An excited state can carry information about transitions that nobody has singled out. Take the 2s excitations of helium, calculated by linear response with exact exchange and no correlation. The orbital gap for 1s→2s is $\Delta_a$. To first order, the electron repulsion moves the singlet to $\Delta_a+K_{aa}$ and the triplet to $\Delta_a-K_{aa}$, where $K_{aa}$ is the repulsion of the transition density (the product of the two orbitals) with itself. The full response, which includes all transitions, puts both states lower still. The dotted lines below mark these further lowerings, one for each spin.

Panel (a) shows what the 1s→2s transition achieves by itself. Follow the vertical line up to the curves, then compare that height with the dotted lines. Most of the lowering must come from other transitions. Suppose we replace them all by a single transition $b$. How high can its energy $\Delta_b$ lie?

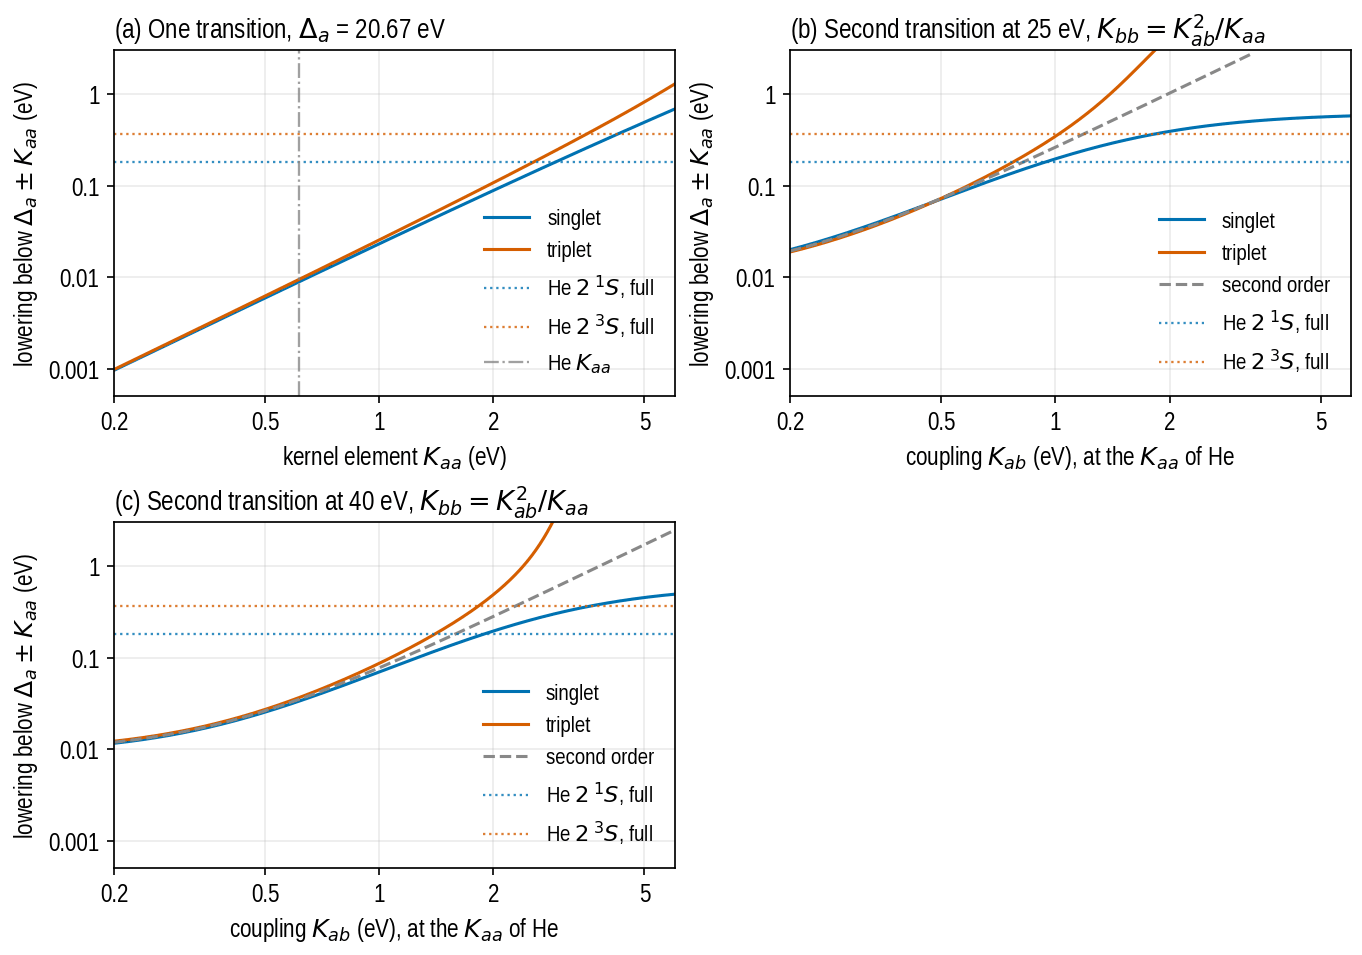

Panels (b) and (c) try two positions for $b$. Its coupling $K_{ab}$ to 1s→2s is unknown, but it must be the same for both spins, and this provides the test. In each panel, find where the blue curve meets the blue dotted line and where the orange curve meets the orange one. The correct $\Delta_b$ would put these two crossings at the same $K_{ab}$.

With $b$ at 25 eV, the singlet asks for a coupling of about 0.95 eV and the triplet for slightly more than 1 eV. Now read the same pair of crossings in panel (c). They lie closer together, and their order is reversed. The match therefore falls between 25 and 40 eV, and interpolating the mismatch gives roughly 30 to 35 eV, uncertain by a few eV.

The order reverses because two spin-dependent effects compete. The shift $\pm K_{aa}$ brings the singlet closer to $b$ and takes the triplet further away, which favours the lowering of the singlet. The repulsion $K_{bb}$ within the second transition moves $b$ itself, up for the singlet and down for the triplet, which favours the triplet. The first effect matters mainly when $b$ is close, so it fades on going from (b) to (c).

This competition also shows what the estimate means. Both panels set $K_{bb}=K_{ab}^2/K_{aa}$, as if the two transition densities had the same shape. For a given $K_{ab}$, that is the smallest value possible; any difference in shape makes $K_{bb}$ larger. A larger $K_{bb}$ favours the triplet further, and $b$ must come closer to restore the balance. The match is therefore an upper limit: the effective partner of 1s→2s lies no higher than roughly 30 to 35 eV. The 1s orbital energy is $-24.98$ eV, so transitions into the continuum begin at 24.98 eV, only some 5 to 10 eV below this limit. The partner may lie on either side of that threshold, but not far above it.